# Critical thickness for perpendicular magnetisation

## Statement

Take a laterally infinite film of thickness $t$ and saturation magnetisation $M_s$, assumed uniformly magnetised, in the direction of lowest energy in zero applied field. Its volume anisotropy is $K_v$ and its interface anisotropy is $K_s=K_1+K_2$, the total for both interfaces. Each anisotropy energy is its constant times $\sin^2\theta$, with $\theta$ measured from the normal $\hat z$. Units are SI, and all constants are independent of $t$.

The energy per area, relative to the perpendicular state, is $E=K_\mathrm{eff}\,t\sin^2\theta$, where

$$K_\mathrm{eff}\,t=K_s-Dt,\qquad D=\tfrac12\mu_0M_s^2-K_v .$$

If $K_s>0$ and $D>0$, the film is perpendicular below

$$t_c=\frac{K_s}{\mu_0M_s^2/2-K_v}$$

and in-plane above it. If $K_s>0$ and $D\le0$, it is perpendicular at every thickness.

## Proof

Since $\mathbf M$ is uniform in the film and zero outside, it depends on $z$ alone. With no field outside, $\nabla\times\mathbf H=0$ and $\nabla\cdot\mathbf B=0$ give $\mathbf H=-M_z\hat z$. The magnetostatic energy density is therefore local:

$$-\tfrac12\mu_0\mathbf M\cdot\mathbf H=\tfrac12\mu_0M_s^2(1-\sin^2\theta).$$

Dropping the constant, adding $K_v\sin^2\theta$, integrating over the thickness and adding $K_s\sin^2\theta$ gives $E$. Its minimum lies along the normal for $K_\mathrm{eff}>0$ and in the plane for $K_\mathrm{eff}<0$. The sign changes at $t=K_s/D$.

## Two-site model

The smallest model that gives each interface its own moment divides an MgO/CoFeB/MgO free layer into two uniform halves. Their directions are unit vectors $\mathbf m_1,\mathbf m_2$, coupled by an exchange energy per area $J>0$, taken independent of $t$:

$$E=k_1\sin^2\theta_1+k_2\sin^2\theta_2+J(1-\mathbf m_1\cdot\mathbf m_2),\qquad k_i=K_i-\tfrac12Dt .$$

Thus $k_1+k_2=K_\mathrm{eff}\,t$ and $k_1-k_2=K_1-K_2\equiv\Delta$. Take $K_1,K_2,D>0$.

**Equal interfaces.** Here $k_1=k_2=K_\mathrm{eff}\,t/2$. For $K_\mathrm{eff}>0$, the state $\mathbf m_1=\mathbf m_2=\pm\hat z$ minimises all three terms at once. For $K_\mathrm{eff}<0$, any common in-plane direction does so. The ground state is therefore uniform and turns exactly at $t_c$, for every $J>0$. The model reproduces the threshold of the uniform film without assuming that the halves are parallel.

**Unequal interfaces.** Small tilts $\mathbf u=(u_1,u_2)$ from the normal, in either transverse direction, cost $\tfrac12\mathbf u^{\mathsf T}\mathsf C\,\mathbf u$, with

$$\mathsf C=\begin{pmatrix}2k_1+J&-J\\-J&2k_2+J\end{pmatrix},\qquad \lambda_\pm=K_\mathrm{eff}\,t+J\pm\sqrt{J^2+\Delta^2}.$$

The perpendicular state is stable when the lower eigenvalue $\lambda_-$ is positive, that is, for

$$t<t_c-w,\qquad w=\frac{\sqrt{J^2+\Delta^2}-J}{D}.$$

Expanding about the in-plane state replaces $k_i$ by $-k_i$, so that state is stable against tilts for $t>t_c+w$.

Between these limits both states are unstable. A uniform oblique state would be stationary only if $k_1=k_2=0$, which $\Delta\ne0$ excludes. The ground state in this window is thus nonuniform. As $J\to\infty$, $w\sim\Delta^2/(2JD)\to0$, and the single threshold $t_c$ returns.

## Numbers

Assume the model parameters $M_s$ = 1200 kA/m, $K_v$ = 50 kJ/m³ and $K_s$ = 2 mJ/m², shared equally between the interfaces. The results below belong to this model.

Then $D$ = 855 kJ/m³ and $t_c$ = 2.34 nm. A uniform film with one such interface has half that critical thickness, 1.17 nm. A uniformly magnetised layer 1.8 nm thick is therefore in-plane with one interface and perpendicular with two, where $K_\mathrm{eff}\,t$ = 0.461 mJ/m².

At the same $K_s$, assume instead $\Delta$ = 0.6 mJ/m² and $J$ = 10 mJ/m². The perpendicular state is then stable below 2.32 nm and the in-plane state above 2.36 nm. The nonuniform window, of width $2w$ = 0.042 nm, is centred on $t_c$.

The film thicknesses $t_c\pm w$ that bound the window are plotted against the exchange coupling $J$, with $\Delta$ = 0.6 mJ/m² and $M_s$, $K_v$ and $K_s$ as above. The perpendicular state is stable below the lower curve, the in-plane state above the upper one, and between them the ground state is nonuniform. The window is wide for weak coupling and narrows as $1/J$ once $J\gg\Delta$, closing on the threshold of the uniform film, $t_c$ = 2.34 nm.

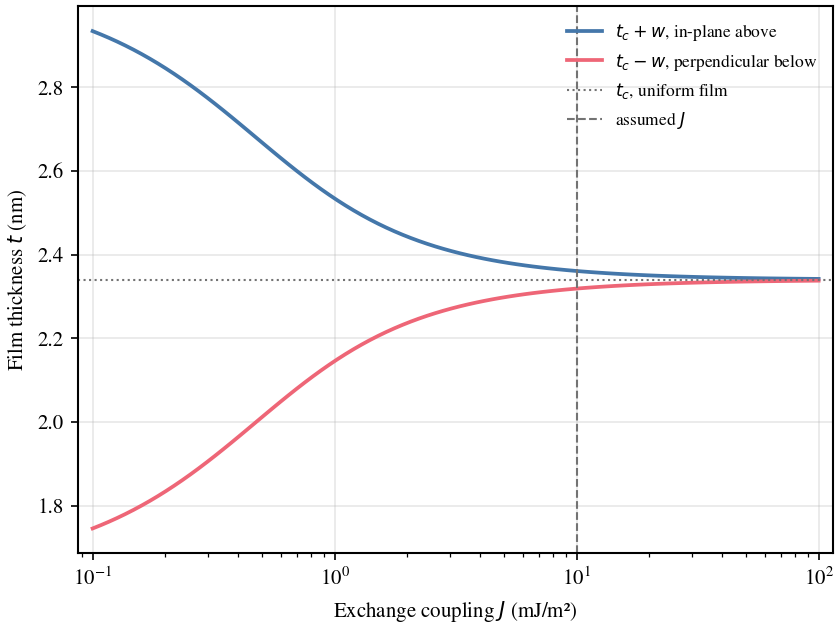

